# Appendix A. Least-squares projection of occupied orbitals into a new basis

## A.1 Premises and notation

Occupied orbitals known in one basis are to be represented in a second basis with the least possible squared error. All functions are real and square integrable, with inner product $\langle f|g\rangle=\int fg\,d^3r$ and norm $\|f\|=\langle f|f\rangle^{1/2}$. Basis 1 consists of $K_1$ functions $\chi_\mu$ and spans the space $V_1$. Basis 2 consists of $K_2$ functions $\eta_\lambda$ and spans $V_2$. The overlap matrices are

$$
(S_{11})_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad
(S_{22})_{\kappa\lambda}=\langle\eta_\kappa|\eta_\lambda\rangle,\qquad
(S_{12})_{\mu\lambda}=\langle\chi_\mu|\eta_\lambda\rangle,
\tag{A1}
$$

and $S_{21}=S_{12}^T$. Orbitals of opposite spin are orthogonal through their spin functions, so each spin is treated separately, and $N$ denotes the number of occupied orbitals of the spin considered. Three premises are used.

1. Each basis is linearly independent. For any nonzero vector $x$, the number $x^TS_{22}x=\|\sum_\lambda x_\lambda\eta_\lambda\|^2$ is then positive, so $S_{22}$ is positive definite and has a symmetric inverse.
2. The occupied orbitals $\varphi_i=\sum_\mu\chi_\mu(C_1)_{\mu i}$, with $i=1,\dots,N$, are orthonormal: $C_1^TS_{11}C_1=I$. Their span is the occupied space $\mathcal O$.
3. No nonzero function in $\mathcal O$ is orthogonal to the whole of $V_2$.

Sections A.2 and A.3 rest on the first two premises, and the later sections on all three.

## A.2 The least-squares problem

Let $f_i=\sum_\lambda\eta_\lambda X_{\lambda i}$ be $N$ trial functions in $V_2$, with an unconstrained $K_2\times N$ coefficient matrix $X$. Their distance from the given orbitals is measured by

$$
L(X)=\sum_{i=1}^N\|\varphi_i-f_i\|^2 .
\tag{A2}
$$

Define $B=S_{21}C_1$, whose elements are $B_{\lambda i}=\langle\eta_\lambda|\varphi_i\rangle$. Each term of (A2) expands into $\langle\varphi_i|\varphi_i\rangle-2\langle f_i|\varphi_i\rangle+\langle f_i|f_i\rangle$. The first of these is 1 by premise 2, and the other two overlaps are diagonal elements of $X^TB$ and $X^TS_{22}X$. Summation over $i$ gives

$$
L(X)=N-2\,\mathrm{Tr}(X^TB)+\mathrm{Tr}(X^TS_{22}X).
\tag{A3}
$$

To complete the square, introduce the $K_2\times N$ matrix

$$
\tilde C_2=S_{22}^{-1}B=S_{22}^{-1}S_{21}C_1
\tag{A4}
$$

and the symmetric $N\times N$ matrix

$$
M=B^TS_{22}^{-1}B=C_1^TS_{12}S_{22}^{-1}S_{21}C_1 .
\tag{A5}
$$

These definitions imply $S_{22}\tilde C_2=B$ and $\tilde C_2^TS_{22}\tilde C_2=M$. Since a matrix and its transpose have the same trace,

$$
\mathrm{Tr}\big[(X-\tilde C_2)^TS_{22}(X-\tilde C_2)\big]
=\mathrm{Tr}(X^TS_{22}X)-2\,\mathrm{Tr}(X^TB)+\mathrm{Tr}\,M .
$$

Comparison with (A3) yields

$$
L(X)=N-\mathrm{Tr}\,M+\mathrm{Tr}\big[(X-\tilde C_2)^TS_{22}(X-\tilde C_2)\big].
\tag{A6}
$$

The last term is a sum of $N$ quadratic forms in the positive definite matrix $S_{22}$, one for each column of $X-\tilde C_2$. It vanishes at $X=\tilde C_2$ and is positive for every other $X$. Hence (A4) is the unique minimiser, and the minimum of $L$ is $N-\mathrm{Tr}\,M$.

The minimising functions $\tilde\varphi_i=\sum_\lambda\eta_\lambda(\tilde C_2)_{\lambda i}$ can be written as $\tilde\varphi_i=\hat P\varphi_i$, with

$$
\hat P=\sum_{\kappa\lambda}|\eta_\kappa\rangle(S_{22}^{-1})_{\kappa\lambda}\langle\eta_\lambda| .
\tag{A7}
$$

This operator is symmetric because $S_{22}^{-1}$ is symmetric. It maps every function into $V_2$, and it leaves each basis function unchanged, since $\hat P\eta_\tau=\sum_\kappa\eta_\kappa(S_{22}^{-1}S_{22})_{\kappa\tau}=\eta_\tau$. It follows that $\hat P^2=\hat P$, so $\hat P$ is the orthogonal projector onto $V_2$. The residuals $\rho_i=\varphi_i-\tilde\varphi_i$ are accordingly orthogonal to $V_2$:

$$
\langle\eta_\lambda|\rho_i\rangle=(B-S_{22}\tilde C_2)_{\lambda i}=0 .
$$

## A.3 The matrix $M$ and the lost norm

Inserting (A7) between two occupied orbitals gives the matrix (A5). The symmetry and idempotency of $\hat P$ then give

$$
M_{ij}=\langle\varphi_i|\hat P|\varphi_j\rangle
=\langle\varphi_i|\tilde\varphi_j\rangle
=\langle\tilde\varphi_i|\tilde\varphi_j\rangle .
\tag{A8}
$$

Thus $M$ is the overlap matrix of the projected orbitals. The overlap matrix of the residuals follows by expansion:

$$
\langle\rho_i|\rho_j\rangle=\delta_{ij}-M_{ij}-M_{ij}+M_{ij}=(I-M)_{ij}.
\tag{A9}
$$

Let $x$ be a unit eigenvector of $M$ with eigenvalue $m_k$. Equations (A8) and (A9) give $m_k=\|\sum_ix_i\tilde\varphi_i\|^2$ and $1-m_k=\|\sum_ix_i\rho_i\|^2$. Neither squared norm can be negative, so

$$
0\le m_k\le1,\qquad k=1,\dots,N .
\tag{A10}
$$

The *lost norm* $\Delta$ is defined as the decrease of the summed squared norms of the orbitals under projection. Taking the traces of (A8) and (A9) gives

$$
\Delta=\sum_i\big(\|\varphi_i\|^2-\|\tilde\varphi_i\|^2\big)
=N-\mathrm{Tr}\,M=\sum_i\|\rho_i\|^2=\sum_k(1-m_k).
\tag{A11}
$$

The lost norm therefore equals the minimum of $L$. It is zero if and only if every residual vanishes, which means that $\mathcal O$ is contained in $V_2$.

The bases are called *nested* when $V_1$ is contained in $V_2$. In that case $\chi_\mu=\sum_\lambda\eta_\lambda T_{\lambda\mu}$ for some matrix $T$, and (A1) gives $S_{21}=S_{22}T$ and $S_{11}=T^TS_{22}T$. Substitution in (A4) and (A5) gives

$$
\tilde C_2=TC_1,\qquad
M=C_1^TT^TS_{22}TC_1=C_1^TS_{11}C_1=I,\qquad \Delta=0 .
\tag{A12}
$$

Nesting is sufficient for a projection without loss. It is not necessary, because the condition on $\mathcal O$ leaves the unoccupied directions of $V_1$ free.

The eigenvalues $m_k$ are properties of the two spaces $\mathcal O$ and $V_2$. An invertible recombination $A$ of the functions of basis 2 replaces $S_{22}$ by $A^TS_{22}A$ and $B$ by $A^TB$, and $A$ cancels from (A5). An orthogonal mixing $C_1\to C_1Q$ of the occupied orbitals replaces $M$ by $Q^TMQ$, which has the same eigenvalues.

An eigenvalue is zero if and only if $\hat P\sum_ix_i\varphi_i=0$ for some nonzero $x$, that is, if some nonzero function in $\mathcal O$ is orthogonal to $V_2$. Premise 3 is therefore equivalent to $M$ being positive definite. The $N$ projected orbitals are then linearly independent in $V_2$, which requires $K_2\ge N$.

## A.4 Principal angles

By the spectral theorem for real symmetric matrices, $M=U\Lambda U^T$, where $U$ is orthogonal and $\Lambda=\mathrm{diag}(m_1,\dots,m_N)$. The eigenvalues are ordered as $m_1\ge\dots\ge m_N>0$. Define

$$
u_k=\sum_i\varphi_iU_{ik},\qquad v_k=m_k^{-1/2}\,\hat Pu_k .
\tag{A13}
$$

Equation (A8) gives $\langle u_k|\hat P|u_l\rangle=(U^TMU)_{kl}=m_k\delta_{kl}$, and therefore

$$
\langle u_k|u_l\rangle=\delta_{kl},\qquad
\langle v_k|v_l\rangle=\delta_{kl},\qquad
\langle u_k|v_l\rangle=\sqrt{m_k}\,\delta_{kl}.
\tag{A14}
$$

The principal angles $\theta_k\in[0,\pi/2]$ between $\mathcal O$ and $V_2$ are defined recursively. The first cosine is the largest overlap $\langle u|v\rangle$ between unit functions $u\in\mathcal O$ and $v\in V_2$. The $k$th cosine is the largest such overlap when $u$ and $v$ are each orthogonal to the $k-1$ maximising functions already chosen in their own space.

Write a unit function in $\mathcal O$ as $u=\sum_ly_lu_l$, with $\sum_ly_l^2=1$. Since $v=\hat Pv$, the Cauchy–Schwarz inequality gives

$$
\langle u|v\rangle=\langle\hat Pu|v\rangle\le\|\hat Pu\|=\Big(\sum_lm_ly_l^2\Big)^{1/2}.
$$

For $k=1$ the right side is at most $\sqrt{m_1}$, and by (A14) the pair $(u_1,v_1)$ reaches this value. Suppose that the first $k-1$ maximising pairs are those of (A13). The orthogonality conditions then force $y_1=\dots=y_{k-1}=0$, so the overlap is at most $\sqrt{m_k}$. The pair $(u_k,v_k)$ satisfies the conditions and reaches this bound. By induction,

$$
m_k=\cos^2\theta_k,\qquad \Delta=\sum_k\sin^2\theta_k .
\tag{A15}
$$

## A.5 The closest orthonormal orbitals

By (A8), the projected orbitals are orthonormal if and only if $M=I$. To obtain orthonormal orbitals for any positive definite $M$, minimise (A2) under the constraint $X^TS_{22}X=I$. Equation (A3) then becomes

$$
L=2N-2\sum_i\langle\varphi_i|f_i\rangle ,
\tag{A16}
$$

so the summed overlap must be maximised. Apply the rotation $U$ of (A13) to the trial functions as well, defining $f'_k=\sum_if_iU_{ik}$. These functions are orthonormal and lie in $V_2$. Using $UU^T=I$, then $f'_k=\hat Pf'_k$, and finally the Cauchy–Schwarz inequality, one finds

$$
\sum_i\langle\varphi_i|f_i\rangle
=\sum_k\langle u_k|f'_k\rangle
=\sum_k\sqrt{m_k}\,\langle v_k|f'_k\rangle
\le\sum_k\sqrt{m_k}.
$$

Every $m_k$ is positive, so equality holds if and only if $f'_k=v_k$ for each $k$. This choice meets the constraint, because the $v_k$ are orthonormal. Undoing the rotation gives the unique optimal orbitals,

$$
\psi_i=\sum_kv_kU_{ik}
=\sum_j\tilde\varphi_j\,(U\Lambda^{-1/2}U^T)_{ji}
=\sum_j\tilde\varphi_j\,(M^{-1/2})_{ji},
$$

where $M^{\pm1/2}=U\Lambda^{\pm1/2}U^T$ are the positive definite square roots of $M$ and $M^{-1}$. The coefficient matrix of the $\psi_i$ in basis 2 is

$$
\boxed{\,C_2=\tilde C_2M^{-1/2}=S_{22}^{-1}S_{21}C_1\big(C_1^TS_{12}S_{22}^{-1}S_{21}C_1\big)^{-1/2}\,}
\tag{A17}
$$

and it satisfies $C_2^TS_{22}C_2=M^{-1/2}MM^{-1/2}=I$. Projection followed by symmetric orthonormalisation thus gives the closest of all orthonormal sets of $N$ functions in $V_2$.

By (A15) and (A16), the constrained minimum is

$$
L_{\mathrm{on}}=2\big(N-\mathrm{Tr}\,M^{1/2}\big)=2\sum_k(1-\cos\theta_k)
=\Delta+\sum_k(1-\cos\theta_k)^2 .
\tag{A18}
$$

The last form uses $2(1-\cos\theta)=\sin^2\theta+(1-\cos\theta)^2$. Since $(1-\cos\theta)^2\le(1-\cos\theta)(1+\cos\theta)=\sin^2\theta$ on $[0,\pi/2]$, the error obeys $\Delta\le L_{\mathrm{on}}\le2\Delta$.

## A.6 Density matrix and determinant

The density matrix of the new orbitals, for the spin considered, is

$$
D_2=C_2C_2^T=\tilde C_2M^{-1}\tilde C_2^T .
\tag{A19}
$$

From $C_2^TS_{22}C_2=I$ and the cyclic property of the trace,

$$
D_2S_{22}D_2=D_2,\qquad \mathrm{Tr}(D_2S_{22})=N .
$$

Hence $D_2$ is the density matrix of a single determinant with $N$ electrons of this spin, from which a starting Fock matrix in basis 2 can be built. Without the factor $M^{-1}$ the trace would be $\mathrm{Tr}(\tilde C_2\tilde C_2^TS_{22})=N-\Delta$. The lost norm is therefore the number of electrons missing from the projected density before orthonormalisation.

The overlaps of the old and new orbitals are $\langle\varphi_i|\psi_j\rangle=(B^TC_2)_{ij}=(M^{1/2})_{ij}$. The overlap of two normalised Slater determinants of orthonormal orbitals is the determinant of their orbital overlap matrix. For the determinants $\Phi$ and $\Psi$ formed from the $\varphi_i$ and the $\psi_i$, this gives

$$
\langle\Phi|\Psi\rangle=\sqrt{\det M}=\prod_k\cos\theta_k .
\tag{A20}
$$

## A.7 Illustration: the hydrogen atom from STO-3G to 6-31G

Atomic units are used, with lengths in bohr and energies in hartree. The electron is nonrelativistic and moves about a fixed point nucleus, so its Hamiltonian is $\hat h=-\tfrac12\nabla^2-1/r$. All basis functions are centred on the nucleus and are built from the normalised primitives $g_a(r)=(2a/\pi)^{3/4}e^{-ar^2}$.

With $p=a+b$, the integrals of $r^ne^{-pr^2}$ over all space are $2\pi/p$ for $n=-1$, $(\pi/p)^{3/2}$ for $n=0$, and $\frac{3}{2p}(\pi/p)^{3/2}$ for $n=2$. Integration by parts turns the kinetic integral into $\tfrac12\int\nabla g_a\cdot\nabla g_b\,d^3r=2ab\,\langle g_a|r^2|g_b\rangle$. It follows that

$$
\langle g_a|g_b\rangle=\Big(\frac{2\sqrt{ab}}{p}\Big)^{3/2},\qquad
\langle g_a|\hat h|g_b\rangle=\Big(\frac{3ab}{p}-2\sqrt{\frac p\pi}\Big)\langle g_a|g_b\rangle .
\tag{A21}
$$

Each basis function is a sum $\sum_nd_ng_{a_n}$ divided by its norm, so its integrals are double sums over (A21). The two bases are defined by the following given parameters.

| Basis | Function | Exponent $a_n$ (bohr$^{-2}$) | Coefficient $d_n$ |
|---|---|---|---|
| STO-3G | $\chi$ | 3.42525091 | 0.15432897 |
| | | 0.62391373 | 0.53532814 |
| | | 0.16885540 | 0.44463454 |
| 6-31G | $\eta_1$ | 18.7311370 | 0.03349460 |
| | | 2.8253937 | 0.23472695 |
| | | 0.6401217 | 0.81375733 |
| 6-31G | $\eta_2$ | 0.1612778 | 1 |

Here $N=1$, $K_1=1$ and $K_2=2$. Normalisation and a choice of sign fix $C_1=1$, so the occupied orbital is $\chi$ itself. The overlaps are $\sigma=\langle\eta_1|\eta_2\rangle$ = 0.658292, $t_1=\langle\eta_1|\chi\rangle$ = 0.940508 and $t_2=\langle\eta_2|\chi\rangle$ = 0.874438. Inverting the $2\times2$ matrix $S_{22}$ in (A4) and (A5) gives

$$
\tilde C_2=\frac1{1-\sigma^2}\begin{pmatrix}t_1-\sigma t_2\\ t_2-\sigma t_1\end{pmatrix},\qquad
M=\frac{t_1^2+t_2^2-2\sigma t_1t_2}{1-\sigma^2}.
\tag{A22}
$$

The matrix $M$ is now a single number, $\cos^2\theta$, and (A17) reduces to $C_2=\tilde C_2/\sqrt M$. The values are as follows.

| Quantity | Value |
|---|---|
| Projected coefficients $\tilde C_2$ | 0.643910, 0.450557 |
| $M$ | 0.999587 |
| Normalised coefficients $C_2$ | 0.644043, 0.450650 |
| Principal angle $\theta$ | 1.16° |
| Lost norm $\Delta=1-M$ | 0.00041276 |
| Error after normalisation $L_{\mathrm{on}}$ | 0.00041280 |

Since $M$ is positive, premise 3 holds. Since $\Delta$ is positive, (A12) shows that the two bases are not nested, although 6-31G has the larger number of functions.

For one electron the Coulomb and exchange operators cancel on the occupied orbital. The self-consistent field (SCF) equations in basis 2 then reduce to

$$
Hc=\varepsilon S_{22}c,\qquad H_{\kappa\lambda}=\langle\eta_\kappa|\hat h|\eta_\lambda\rangle ,
\tag{A23}
$$

and the energy of a normalised orbital is its expectation value of $\hat h$. The eigenvalues of (A23) are $\varepsilon_0$ = -0.498233 hartree and $\varepsilon_1$ = 0.460935 hartree. The normalised lower eigenfunction $\xi_0$ is the SCF orbital, with coefficients 0.427430 and 0.665449.

Together with the upper eigenfunction $\xi_1$, it forms an orthonormal basis of $V_2$ in which $\hat h$ is diagonal. With a suitable choice of signs, the normalised projected orbital is $\psi=\xi_0\cos\beta+\xi_1\sin\beta$ with $0\le\beta\le\pi/2$, and its energy is

$$
E[\psi]=C_2^THC_2=\varepsilon_0+(\varepsilon_1-\varepsilon_0)\sin^2\beta .
\tag{A24}
$$

The overlap $\langle\xi_0|\psi\rangle$ gives $\beta$ = 10.23°, and (A24) gives $E[\psi]$ = -0.467973 hartree. The original STO-3G orbital has $E[\chi]$ = -0.466582 hartree.

The angle $\beta$ between the projected orbital and the SCF orbital is more than five times the angle $\theta$ between the projected orbital and the original one. The projection retains 99.959 % of the squared norm of the STO-3G orbital, and solving the SCF equations in 6-31G lowers the energy from this starting point by a further 0.0303 hartree.

The projection from $\chi$ to $\psi$ and the SCF step from $\psi$ to $\xi_0$ are compared in the figure, which shows $\sqrt{4\pi}\,rf(r)$ for each of the three orbitals $f$, so that the square of every curve has unit area. The curves of $\chi$ and $\psi$, with $\theta$ = 1.16°, nearly coincide, whereas $\xi_0$, at $\beta$ = 10.23° from $\psi$, has a lower maximum and more weight far from the nucleus. The projection thus keeps the compact shape of the STO-3G orbital, and the orbital expands only when the SCF equations are solved in the new basis.

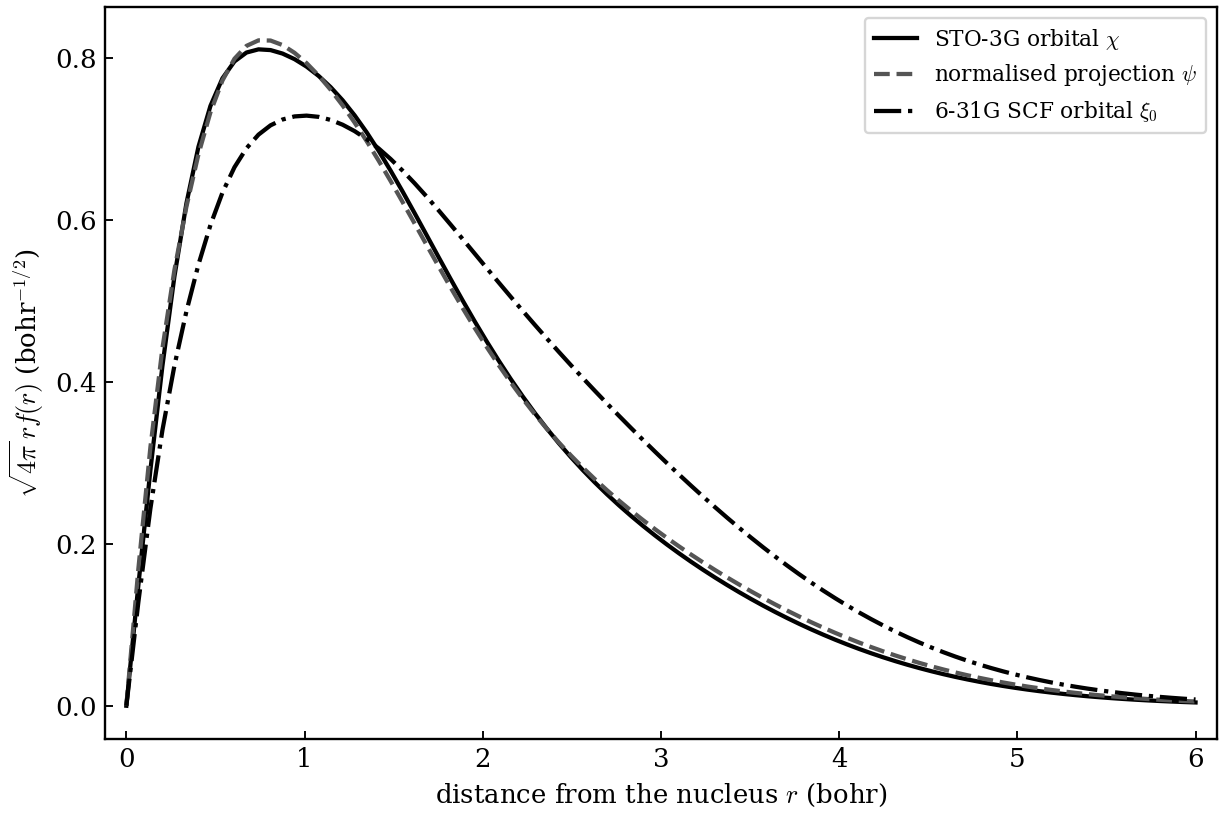

